# Hopping energy of a zigzag ribbon from its edge levels

## Problem

A two-dimensional honeycomb crystal is modelled as a ribbon of $N=6$ zigzag chains with period $a$ along the edge. Each site carries one orbital of energy $\varepsilon_0$. Nearest neighbours are coupled by $-t$ with $t>0$; all other couplings, overlap between orbitals and interactions between electrons are left out. Both $\varepsilon_0$ and $t$ are unknown.

The following readings are made for this exercise and rounded as data are. Their errors are independent, and the last column gives standard uncertainties. Energies are counted from a fixed reference.

| Quantity | Reading | Uncertainty |
|---|---|---|
| Wave number, $ka/\pi$ | 0.800 | 0.002 |
| Upper edge level $E_+$ (meV) | 208 | 2 |
| Lower edge level $E_-$ (meV) | 33 | 2 |
| Density ratio $\rho$, second chain to first | 0.37 | 0.01 |

The ratio $\rho$ compares the densities of one edge level on the sublattice that holds the outermost atoms of the first chain.

(a) Derive the condition for edge states, their decay and their energies. Show that this ribbon has edge states at the stated wave number. [8 marks]

(b) Infer $\varepsilon_0$ and $t$. [4 marks]

(c) Derive how the errors in the data carry through to both parameters. [5 marks]

(d) Test the model with $\rho$, which parts (b) and (c) do not use. [3 marks]

## Solution

### (a) Edge states of the ribbon

**Equations.** Let $A_n$ and $B_n$ be the Bloch amplitudes on the two sublattices of chain $n$, with phases taken at the true atomic positions. Within a chain, an A site has two B neighbours displaced by $\pm a/2$ along the edge. Their phases add up to

$$g = 2\cos(ka/2),\qquad 0<ka<\pi,$$

so $g>0$. One further bond joins $B_n$ to $A_{n+1}$ without displacement along the edge. With $\epsilon=(E-\varepsilon_0)/t$,

$$\epsilon A_n=-(gB_n+B_{n-1}),\qquad \epsilon B_n=-(gA_n+A_{n+1}),$$

$$B_0=0,\qquad A_{N+1}=0.$$

If $(A_n,B_n)$ belongs to $\epsilon$, then $(A_n,-B_n)$ belongs to $-\epsilon$. The levels therefore lie in pairs about $\varepsilon_0$. The value $\epsilon=0$ is excluded: the first equation would give $B_1=0$, then $B_2=0$ and so on, and the second would remove all $A_n$ in the same way, starting from $A_N$.

**Quantisation.** Eliminating $A_n$ gives

$$(\epsilon^2-1-g^2)B_n=g(B_{n+1}+B_{n-1}).$$

With $B_0=0$ the solution is $B_n\propto\sin(pn)$, where

$$\epsilon^2=1+g^2+2g\cos p.$$

Continue this solution to $n=N+1$. The condition $A_{N+1}=0$ then reads $gB_{N+1}+B_N=0$, or

$$g\sin[(N+1)p]+\sin(Np)=0.$$

Since $\epsilon$ is real, $\cos p$ is real. Hence $p$ is real, or $p=i\kappa$, or $p=\pi+i\kappa$, with $\kappa>0$. Real $p$ gives an oscillating envelope, or a linear one in the limits $p\to0$ and $p\to\pi$. The choice $p=i\kappa$ would need $g\sinh[(N+1)\kappa]+\sinh(N\kappa)=0$, which is impossible for $g>0$. Edge states, whose envelope is hyperbolic, thus have $p=\pi+i\kappa$ and

$$g=\frac{\sinh(N\kappa)}{\sinh[(N+1)\kappa]}.\tag{1}$$

**Existence.** The logarithmic derivative of the right-hand side of (1) is

$$G=\frac{d\ln g}{d\kappa}=N\coth(N\kappa)-(N+1)\coth[(N+1)\kappa].$$

The function $z\coth z$ has the derivative $(\sinh 2z-2z)/(2\sinh^2z)>0$ for $z>0$, so $G<0$. As $\kappa$ runs from $0$ to infinity, the right-hand side of (1) falls steadily from $N/(N+1)$ to $0$. One solution $\kappa>0$ exists if, and only if,

$$\boxed{g<\frac{N}{N+1}}$$

It gives one pair of edge levels. Here $g=$ 0.6180 and $N/(N+1)=$ 0.8571, so the condition is met.

An edge level forms where the root $p$ of the quantisation condition ceases to be real. For $N=6$, the plot shows the lowest positive level against the wave number, together with the lower limit $|1-g|$ that $\epsilon^2=1+g^2+2g\cos p$ sets for real $p$. The level crosses this limit at $ka/\pi=$ 0.718 and lies well below it at the reading, where it belongs to an edge state.

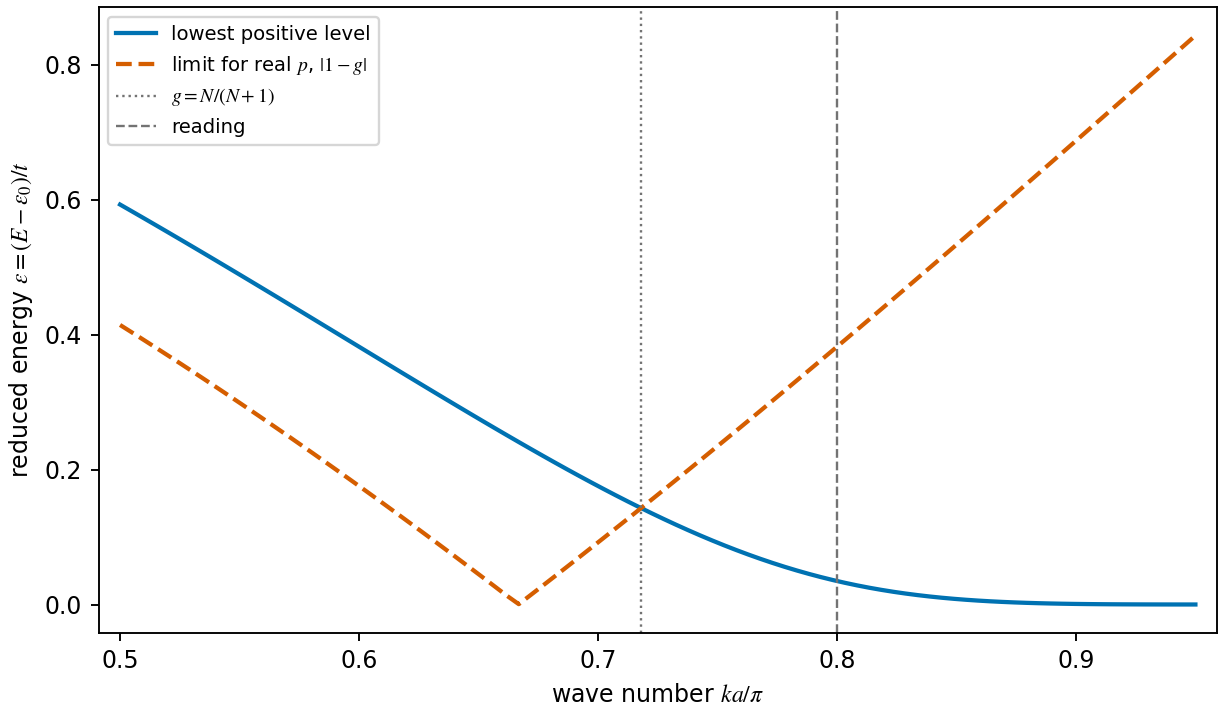

**Energy.** Inserting (1) into $\epsilon^2=1+g^2-2g\cosh\kappa$ and using

$$\sinh^2[(N+1)\kappa]+\sinh^2(N\kappa)-2\sinh[(N+1)\kappa]\sinh(N\kappa)\cosh\kappa=\sinh^2\kappa$$

gives

$$E_\pm=\varepsilon_0\pm tf,\qquad f=\frac{\sinh\kappa}{\sinh[(N+1)\kappa]}.\tag{2}$$

**Decay.** The amplitudes $A_n$ obey the same recursion as $B_n$, now with $A_{N+1}=0$. Therefore

$$A_n\propto(-1)^n\sinh[(N+1-n)\kappa].\tag{3}$$

**Leading form.** With $x=e^{-\kappa}$, equations (1) and (2) become

$$g=x\,\frac{1-x^{2N}}{1-x^{2N+2}},\qquad f=x^N\,\frac{1-x^2}{1-x^{2N+2}}.$$

For $g^N\ll1$, the leading order is $x=g$ and

$$E_\pm-\varepsilon_0\simeq\pm t(1-g^2)g^N.\tag{4}$$

By (3), the amplitude on the A sublattice then falls by the factor $g$ per chain, as long as the terms reflected from the far edge are dropped. The B sublattice shows the same decay from the opposite edge.

### (b) The two parameters

The sum and the difference of the levels in (2) separate the unknowns:

$$\varepsilon_0=\frac{E_++E_-}{2},\qquad t=\frac{D}{2f},\qquad D=E_+-E_-.$$

The wave number fixes $g$, equation (1) fixes $\kappa$, and (2) fixes $f$:

- The root of (1) is $\kappa=$ 0.4792.
- The reduced energy is $f=$ 0.03481.
- The measured splitting is $D=$ 175 meV.

Hence

- $\varepsilon_0=$ 120.5 meV,
- $t=$ 2.51 eV.

The leading form (4) would give $f=$ 0.03444 and $t=$ 2.54 eV. Its shift from the full solution is 27 meV. The full solution is kept below.

**Check.** The equations of part (a) form a $2N\times2N$ matrix. Diagonalising it with the inferred parameters returns both edge levels of the table.

### (c) Propagation of the errors

**Site energy.** Let $u_E$ be the uncertainty of each level. Independent errors give

$$u(\varepsilon_0)=\frac{u_E}{\sqrt2},\qquad u(D)=\sqrt2\,u_E.$$

**Hopping energy.** To first order, $t=D/(2f)$ gives

$$\frac{\delta t}{t}=\frac{\delta D}{D}-\frac{\delta f}{f}.$$

The error of $f$ comes from the wave number, through $g$ and $\kappa$. From (2),

$$\frac{d\ln f}{d\kappa}=\coth\kappa-(N+1)\coth[(N+1)\kappa].$$

Division by $G$ gives the sensitivity to $g$:

$$S=\frac{d\ln f}{d\ln g}=\frac{\coth\kappa-(N+1)\coth[(N+1)\kappa]}{N\coth(N\kappa)-(N+1)\coth[(N+1)\kappa]}.$$

The definition of $g$ supplies the last link,

$$\frac{d\ln g}{d(ka)}=-\frac12\tan\frac{ka}{2}.$$

Together,

$$\frac{\delta t}{t}=\frac{\delta D}{D}+\frac S2\tan\!\left(\frac{ka}{2}\right)\delta(ka).$$

The sign is positive because a wave number read too high makes $f$ too small, and a larger $t$ is then needed for the same splitting. For independent errors,

$$\boxed{\left(\frac{u(t)}{t}\right)^2=\frac{2u_E^2}{D^2}+\left[\frac S2\tan\!\left(\frac{ka}{2}\right)u(ka)\right]^2}$$

**Values.** The sensitivity is $S=$ 4.88. The leading form (4) would give $S\simeq N-2g^2/(1-g^2)=$ 4.76, which shows where the large factor comes from: $g$ enters the splitting with the power $N$.

| Source | Relative contribution to $u(t)$ (%) |
|---|---|
| Level energies | 1.6 |
| Wave number | 4.7 |
| Combined | 5.0 |

The wave number contributes more than the level energies. The two contributions would be equal if the uncertainty of $ka/\pi$ were 6.9 × 10⁻⁴.

**Linearity.** Solving the ribbon again with $ka$ lowered and raised by one standard uncertainty, at fixed $D$, gives $t=$ 2.40 eV and 2.64 eV. Half their difference is 0.12 eV; the linear term gives 0.12 eV.

**Correlation.** The covariance of $E_++E_-$ and $E_+-E_-$ is $u_E^2-u_E^2=0$. The wave number does not enter $\varepsilon_0$. To first order, the errors of $\varepsilon_0$ and $t$ are therefore uncorrelated.

### (d) Test with the density ratio

Equation (3) predicts

$$\rho=\left|\frac{A_2}{A_1}\right|^2=\left[\frac{\sinh[(N-1)\kappa]}{\sinh(N\kappa)}\right]^2.$$

Neither $t$ nor $\varepsilon_0$ appears, so this tests the decay law at the measured wave number. The error of the prediction follows by the same chain of derivatives:

$$\frac{u(\rho)}{\rho}=\left|\frac{2\{(N-1)\coth[(N-1)\kappa]-N\coth(N\kappa)\}}{G}\right|\frac12\tan\!\left(\frac{ka}{2}\right)u(ka).$$

The prediction is $\rho=$ 0.380 with an uncertainty of 0.0072. It differs from the reading by 0.78 combined standard uncertainties. The reading agrees with the model within one combined standard uncertainty.

### Final answer

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $\varepsilon_0$ (meV) | 120.5 | 1.4 |
| $t$ (eV) | 2.51 | 0.13 |

These values hold for the nearest-neighbour ribbon and the independent reading errors stated in the problem.